# Composition noise from finite pseudo-projectile weight: As retained in Si

## Model

A trajectory simulation of high-dose plasma doping is reduced to one well-mixed Si:As layer of fixed areal density $A$. Each pseudo-atom represents areal density $w$, each pseudo-projectile fluence $w$. The layer holds $N=A/w$ pseudo-atoms, $n$ of them As, so the As fraction is $c=n/N$.

Per projectile, $n$ changes by

- $\Delta=+1$ with probability $s$ (retention),
- $\Delta=-1$ with probability $Yc$ (sputtering),
- $\Delta=0$ otherwise.

Exchange of Si with the substrate keeps $N$ fixed. Premises: constant $s$ and $Y$ with $s+Y\le1$; mutually exclusive events; $\kappa=Y/N\ll1$; dilute As, so the bound $n\le N$ is ignored.

## Steady state

Put $x=n-Ns/Y$. The mean step at given $n$ is $s-Yc=-\kappa x$, so the steady average is $\langle x\rangle=0$. Then $\langle\Delta^2\rangle=s+Y\langle c\rangle=2s$, and stationarity of $\langle x^2\rangle$ requires

$$0=2\langle x\Delta\rangle+\langle\Delta^2\rangle=-2\kappa\langle x^2\rangle+2s .$$

Hence $\langle x^2\rangle=Ns/Y$, and $c$ has mean and variance

$$c_0=\frac sY,\qquad \sigma^2=\frac{c_0w}{A}.\tag{1}$$

Each projectile multiplies the expected $x$ by $1-\kappa$. Compositions a fluence $\Phi$ apart therefore have correlation coefficient

$$\rho=(1-\kappa)^{\Phi/w}\simeq e^{-Y\Phi/A}.\tag{2}$$

## Problem

These steady-state data are made for the exercise, with $w$ = 1.0 × 10¹³ cm⁻² and $\Phi$ = 2.0 × 10¹⁶ cm⁻². They stand for three separate sets of runs, so their errors are independent.

| Quantity | Value | Standard error |
|---|---|---|
| $c_0$ | 0.0500 | 0.0003 |
| $\sigma$ | 0.0058 | 0.0002 |
| $\rho$ | 0.45 | 0.04 |

Find $A$, $Y$ and $s$ with their errors, and the weight that gives relative noise $\sigma/c_0=\varepsilon$ = 2 %.

## Inversion

The mean and the correlation fix $s/Y$ and $Y/A$; the variance supplies the missing scale. With $L=-\ln\rho$, (1) and (2) give

$$A=\frac{c_0w}{\sigma^2},\qquad Y=\frac{c_0wL}{\sigma^2\Phi},\qquad s=\frac{c_0^2wL}{\sigma^2\Phi}.\tag{3}$$

The model's parameters are $A$ = 1.5 × 10¹⁶ cm⁻², $Y$ = 0.59 and $s$ = 0.030.

The premises are met: $s+Y$ = 0.62, $\kappa$ = 4.0 × 10⁻⁴, and the bound $c=1$ lies 160 standard deviations above the mean.

## Error propagation

Differentiate the logarithms of (3), with $\delta\ln L=-\delta\rho/(\rho L)$:

$$\begin{aligned}
\delta\ln A&=\delta\ln c_0-2\,\delta\ln\sigma,\\
\delta\ln Y&=\delta\ln c_0-2\,\delta\ln\sigma+\delta\ln L,\\
\delta\ln s&=2\,\delta\ln c_0-2\,\delta\ln\sigma+\delta\ln L.
\end{aligned}$$

The relative standard errors of $c_0$, $\sigma$ and $L$ are $e_c$ = 0.6 %, $e_\sigma$ = 3.4 % and $e_L$ = 11 %. To first order, independent errors add in quadrature:

- $e_A=(e_c^2+4e_\sigma^2)^{1/2}$ = 6.9 %,
- $e_Y=(e_c^2+4e_\sigma^2+e_L^2)^{1/2}$ = 13 %,
- $e_s=(4e_c^2+4e_\sigma^2+e_L^2)^{1/2}$ = 13 %.

The datum $\rho$ contributes most to $e_Y$ and $e_s$. The errors of $s$ and $Y$ have correlation coefficient $(2e_c^2+4e_\sigma^2+e_L^2)/(e_se_Y)$ = 0.999; their ratio keeps the error $e_c$.

**Dependence on the event rule.** If retention and sputtering are drawn independently, they cancel with probability $sYc$. The mean step is unchanged, but $\langle\Delta^2\rangle=2s(1-s)$. The variance gains a factor $1-s$, and (1) is recovered for $s\ll1$. The same data then yield a retention probability $s'$ obeying $s'=s(1-s')$, with $s$ from (3). All three parameters are divided by $1+s$: a fall of 2.9 %, less than their standard errors.

## Required weight

By (1), $\sigma/c_0=\sqrt{w/(c_0A)}$, here 12 %. The target requires

$$w_*=\varepsilon^2c_0A=w\left(\frac{\varepsilon c_0}{\sigma}\right)^2 .$$

Thus $w_*$ = 3.0 × 10¹¹ cm⁻², with relative error $2(e_c^2+e_\sigma^2)^{1/2}$ = 7.0 %. The same fluence then takes 34 times as many pseudo-projectiles, and the mean As fraction is unchanged.

The relative noise from (1) is compared with the target $\varepsilon$ = 2 % as the weight varies, with $c_0$ = 0.0500 and $A$ = 1.5 × 10¹⁶ cm⁻² held fixed. From 12 % at the weight of the data, the noise falls only as $\sqrt{w}$, so it reaches the target at $w_*$ = 3.0 × 10¹¹ cm⁻², a weight 34 times smaller.

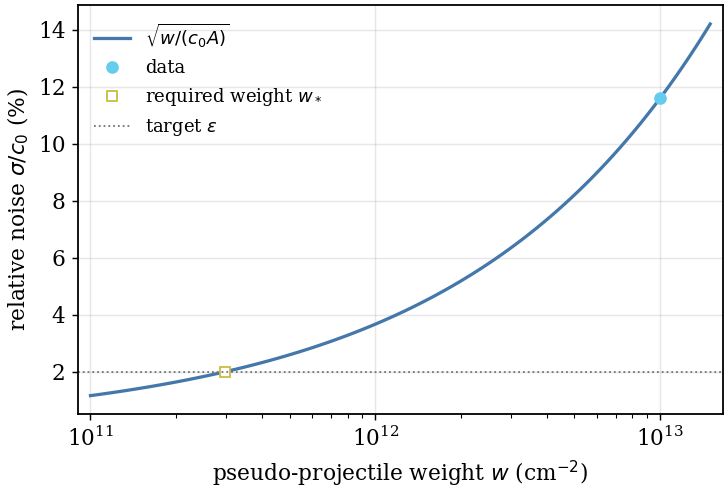

